Peak germanium loss of a thin SiGe layer between thick Si layers

Interdiffusion during an anneal spreads the germanium of a buried SiGe layer into the silicon on both sides and lowers the Ge fraction at the centre of the layer. We derive this centre fraction for an initially square profile and a temperature that may vary in time, and then evaluate it for a model quantum well.

1. Premises and conventions

The coordinate z runs along the growth direction, with z = 0 at the centre of the layer. The time t is counted from the start of the anneal. The composition x(z,t) is the fraction of lattice sites occupied by Ge. The results hold under the following premises.

P1. The structure is laterally uniform, and the thick Si layers are taken to extend to z = ±∞.

P2. The lattice has a fixed, uniform density N of sites, each occupied by Si or Ge. Atoms are neither added nor removed.

P3. At t = 0 the profile is square: x = x₀ for |z| < h/2 and x = 0 for |z| > h/2, where h is the layer thickness.

P4. The Ge flux relative to the lattice obeys Fick's law, J = −N D ∂x/∂z, where D is the interdiffusion coefficient. The Si flux is equal and opposite.

P5. D is positive and independent of position, composition and strain. It depends on time through the temperature T(t), which is uniform across the structure, and it is piecewise continuous in t.

P6. The profile and its gradient are square integrable and vanish as |z| → ∞. As t → 0 the profile approaches that of P3 in the mean square.

We write ∫[a,b] for an integral from a to b. The error function and its complement are

erf(u) = (2/√π) ∫[0,u] exp(−s²) ds,
erfc(u) = 1 − erf(u) = (2/√π) ∫[u,∞] exp(−s²) ds.

The function erf is odd, increases monotonically and tends to 1 as u → ∞.

2. The diffusion equation

Consider a slab between z and z + dz. Per unit area it holds N x dz atoms of Ge. By P2 this number changes at the rate J(z) − J(z + dz), the inflow minus the outflow. Dividing by dz gives the continuity equation

N ∂x/∂t = −∂J/∂z.

We insert the flux of P4. Since N and D do not depend on z, both come out of the derivative, and N cancels:

∂x/∂t = D(t) ∂²x/∂z².   (1)

3. Removing the time dependence of D

Define the thermal budget

θ(t) = ∫[0,t] D(t′) dt′.   (2)

It has the dimension of a length squared, and for constant D it equals Dt. Because D is positive, θ increases strictly with t and can replace t as the independent variable. The chain rule gives ∂x/∂t = D(t) ∂x/∂θ. Substituting this into (1) and dividing by D(t) leaves

∂x/∂θ = ∂²x/∂z²,   (3)

with the square profile as the initial condition at θ = 0.

Neither (3) nor its initial condition contains the temperature history. This step needs P5: a single variable θ serves for all z because D is the same at all z.

4. Solving for the profile

We build the solution from the Gaussian

g(z,θ) = (4πθ)^(−1/2) exp(−z²/(4θ)).   (4)

Its derivatives are

∂g/∂θ = [z²/(4θ²) − 1/(2θ)] g,
∂g/∂z = −[z/(2θ)] g,
∂²g/∂z² = [z²/(4θ²) − 1/(2θ)] g.

The first and third agree, so g solves (3) for θ > 0. The substitution s = z/(2√θ) turns its integral over all z into (1/√π) ∫[−∞,∞] exp(−s²) ds = 1.

Equation (3) is linear and unchanged by a shift of z. A superposition of shifted Gaussians is therefore also a solution. We place one at each point z′ of the original layer, with weight x₀ dz′:

x(z,θ) = x₀ ∫[−h/2,h/2] g(z − z′,θ) dz′.   (5)

Now set s = (z − z′)/(2√θ), so that dz′ = −2√θ ds. The limit z′ = −h/2 becomes s₊ = (z + h/2)/(2√θ), and the limit z′ = h/2 becomes s₋ = (z − h/2)/(2√θ). The minus sign in dz′ reverses the order of the limits, and the factor 2√θ combines with the prefactor of g to give 1/√π:

x(z,θ) = (x₀/√π) ∫[s₋,s₊] exp(−s²) ds.

By the definition of erf this is

x(z,θ) = (x₀/2) [erf((z + h/2)/(2√θ)) − erf((z − h/2)/(2√θ))].   (6)

To check the initial condition, let θ → 0. Inside the layer s₊ → +∞ and s₋ → −∞, so the bracket tends to 2 and x → x₀. Outside the layer s₊ and s₋ tend to infinity with the same sign, so the bracket tends to 0. The profile stays between 0 and x₀ and has Gaussian tails, so by dominated convergence the limit also holds in the mean square. Thus (6) satisfies P3 and P6.

No other solution satisfies the premises. Let w be the difference of two solutions. It obeys (3), and an integration by parts, whose boundary terms vanish by P6, gives

d/dθ ∫[−∞,∞] w² dz = 2 ∫[−∞,∞] w ∂²w/∂z² dz = −2 ∫[−∞,∞] (∂w/∂z)² dz ≤ 0.

The integral of w² starts at zero, cannot increase and cannot be negative. Hence w = 0.

5. The peak composition and its loss

Differentiating (6) with respect to z gives

∂x/∂z = x₀ [g(z + h/2,θ) − g(z − h/2,θ)].

The Gaussian decreases with the magnitude of its first argument. For z > 0 we have |z + h/2| > |z − h/2|, so the slope is negative. For z < 0 the inequality is reversed and the slope is positive. The maximum is therefore at z = 0 for every θ > 0.

At z = 0 the two arguments in (6) are +h/(4√θ) and −h/(4√θ). Since erf is odd, the two terms add, and the peak composition is

xₚ = x₀ erf(h/(4√θ)),  with θ = ∫[0,t] D(t′) dt′.   (7)

For constant D this reads

xₚ = x₀ erf(h/(4√(Dt))).   (8)

The factor 4 comes from dividing the half thickness h/2 by the length 2√θ. We define the fractional peak loss as

f = (x₀ − xₚ)/x₀ = erfc(u),  with u = h/(4√θ).   (9)

The loss f is independent of x₀ and increases with θ/h². It represents a redistribution of Ge: integrating (5) over all z, with each Gaussian contributing unit area, gives ∫[−∞,∞] x dz = x₀h at every θ.

6. Consequences

Small budget. In the integral for erfc(u) we have s/u ≥ 1. Multiplying the integrand by s/u raises the integral and makes it elementary, giving erfc(u) < exp(−u²)/(u√π). In terms of θ,

f < [4√θ/(h√π)] exp(−h²/(16θ)).   (10)

As θ → 0, the peak loss thus vanishes faster than any power of θ.

Large budget. Integrating 1 − s² ≤ exp(−s²) ≤ 1 from 0 to u shows that erf(u) lies between (2u/√π)(1 − u²/3) and 2u/√π. Therefore

1 − h²/(48θ) < xₚ · 2√(πθ)/(x₀h) < 1.   (11)

For θ ≫ h² the peak approaches x₀h/(2√(πθ)), in which the initial layer enters through the product x₀h.

Allowed budget. Suppose the loss must not exceed a value ε between 0 and 1. Since erfc decreases monotonically, the equation erfc(u*) = ε has a single root u*, and f ≤ ε is equivalent to u ≥ u*. By (9) this means

θ ≤ θ* = h²/(16u*²).   (12)

Halving the thickness divides the allowed budget by four.

Several anneals. The integral (2) is additive over successive thermal steps. Their budgets are summed and the sum is inserted once into (7), so the final profile does not depend on the order of the steps.

7. The budget of a linear ramp

To evaluate (2) we add the premise of an Arrhenius law,

D = D₀ exp(−Q/(kT)),   (13)

with a constant prefactor D₀, a constant activation energy Q > 0, Boltzmann's constant k and the absolute temperature T.

Let the temperature rise from T₁ to T₂ at a constant rate r. Then dt = dT/r, and the budget of the ramp is

θᵣ = (D₀/r) ∫[T₁,T₂] exp(−Q/(kT)) dT.

The substitution T′ = T/s, with dT′ = −T ds/s², gives

∫[0,T] exp(−Q/(kT′)) dT′ = T E₂(Q/(kT)),

where E₂(y) = ∫[1,∞] s⁻² exp(−ys) ds is the exponential integral of order 2. Taking the difference between the two end temperatures,

θᵣ = (D₀/r) [T₂ E₂(Q/(kT₂)) − T₁ E₂(Q/(kT₁))].   (14)

Cooling from T₂ to T₁ at the same rate spends the same time in each temperature interval and contributes the same budget. A cycle of heating, a hold of duration tₕ at T₂, and cooling therefore has

θ = D(T₂) tₕ + 2θᵣ.   (15)

8. Numerical illustration

Take a SiGe quantum well with h = 5 nm and x₀ = 0.2 between thick Si layers. It is heated from 600 °C to 850 °C at r = 0.2 K/s, held for tₕ = 1800 s, and cooled at the same rate to 600 °C. The budget is counted over this cycle, with T₁ = 873.15 K and T₂ = 1123.15 K.

For the interdiffusion coefficient we assume the model parameters D₀ = 10 cm²/s and Q = 4.0 eV. The results below are those of this model.

At the hold temperature, (13) gives D(T₂) = 1.13 × 10⁻¹⁷ cm²/s, or 0.00113 nm²/s. The hold alone has the budget D(T₂)tₕ = 2.03 nm², for which u = 0.878. The constant-D formula (8) then gives xₚ = 0.157, a loss of 21.4 % of the initial peak.

By (14), each ramp contributes θᵣ = 0.146 nm², the same as 130 s at the hold temperature. The whole cycle has θ = 2.32 nm² by (15), so u = 0.821. By (7) the peak Ge fraction falls from 0.2 to

xₚ = 0.151,

which is a loss of f = 24.6 %.

To keep the fractional loss of this well within ε = 0.05, we need u* = 1.39, and (12) allows a budget of θ* = 0.813 nm². The two ramps use 0.292 nm² of it. Solving (15) for the hold time, the longest hold at 850 °C that meets this limit is (θ* − 2θᵣ)/D(T₂) = 463 s.

The thermal budget θ is varied in the plot, which shows the peak loss f of (9) and its upper bound (10) at fixed h = 5 nm. At small budgets the loss rises steeply and lies close to the bound, whereas at large budgets it levels off and the bound overestimates it. The loss reaches the limit of 5 % at θ* = 0.813 nm² and has grown to 24.6 % at the budget of the whole cycle, 2.32 nm².

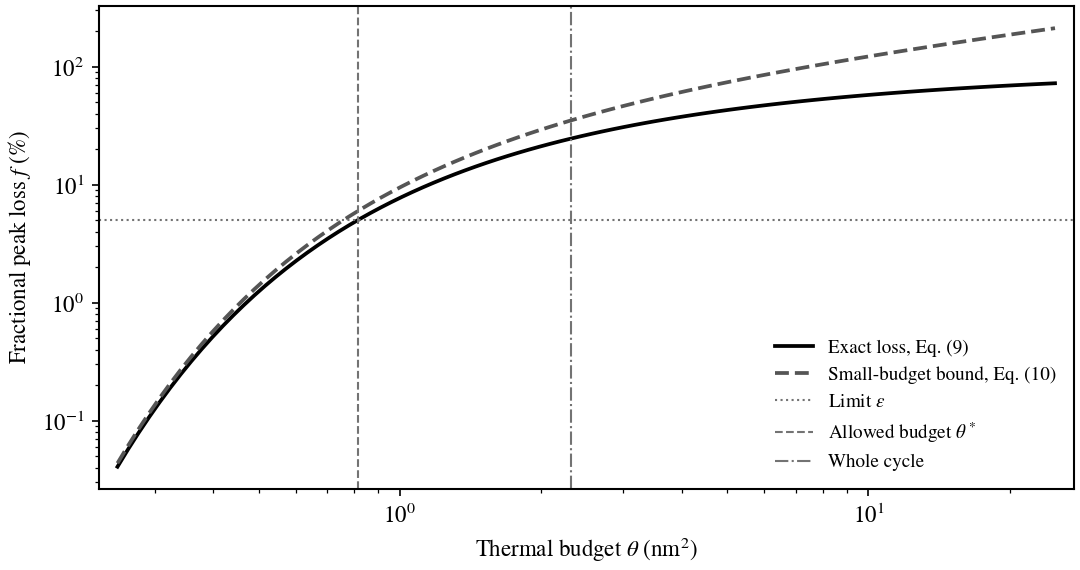

